# Frame dependence of the uncorrected bending constant

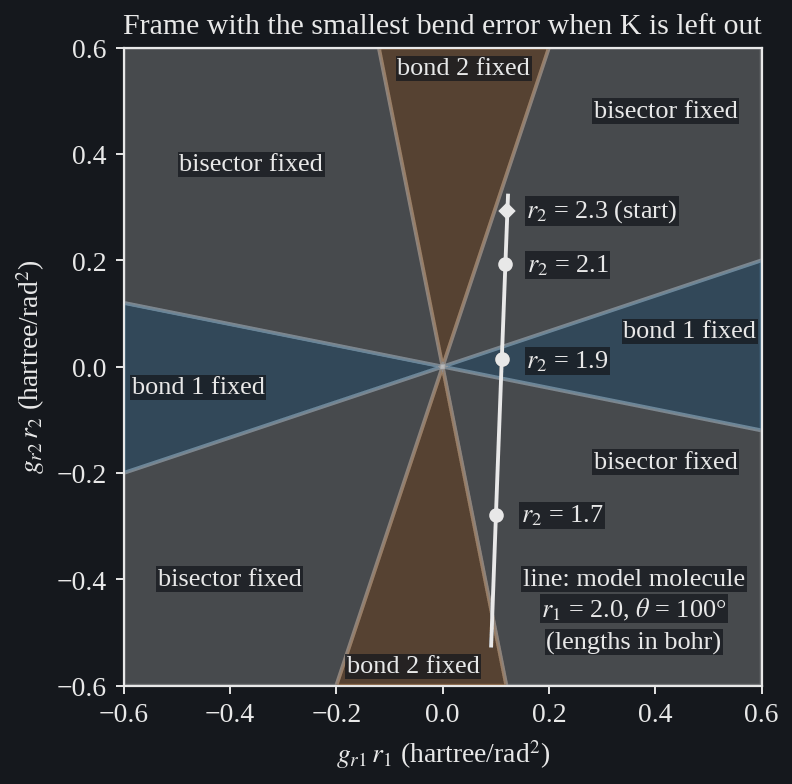

**Figure 1.** Which of three frames gives the smallest absolute error in the bending force constant of a bent triatomic when a Cartesian Hessian is converted to internal coordinates without the gradient term $K$. As the angle $\theta$ opens, the frame holds the direction of bond 1 (blue), bond 2 (brown) or their bisector (grey). Axes: energy derivative $g_{ri}$ with respect to bond length $r_i$, times $r_i$. White line: a model with one Morse term per atom pair, representing no particular molecule; only $r_2$ varies. Diamond: starting geometry.

Omitting $K$ changes the bending constant by $\Delta=\alpha^2X+(1-\alpha)^2Y$, where $X=g_{r1}r_1$, $Y=g_{r2}r_2$ and $\alpha$ is the share of the opening carried by bond 1. Fixing bond 1 therefore leaves $\Delta=Y$, fixing bond 2 leaves $X$, and fixing the bisector leaves $(X+Y)/4$. At the diamond, the coordinates read from Fig. 1 give a bisector error of about $(0.12+0.29)/4\approx0.10$ hartree/rad², slightly below that for fixed bond 2. No other $\alpha$ rescues the result: the minimum of $\Delta$ there, $XY/(X+Y)\approx0.09$ hartree/rad², is still more than six times the correct constant, 0.013 hartree/rad².

Shortening bond 2 carries the model into the blue sector, where $Y$ passes through zero and fixing bond 1 removes the bend error. The bisector frame has its own exact point farther down, where the white line meets the diagonal $Y=-X$: the two bond contributions cancel although neither vanishes. This cancellation also makes the grey sectors wider where $X$ and $Y$ have opposite signs. Below the $r_2=1.7$ bohr marker, the compressed bond dominates and the line enters the sector where bond 2 is best held fixed. None of the three frames is thus best throughout this one-bond scan. Nor does a vanishing bend error validate the whole Hessian, since stretch–bend errors proportional to $\partial E/\partial\theta$ can remain; subtracting $K$ removes both.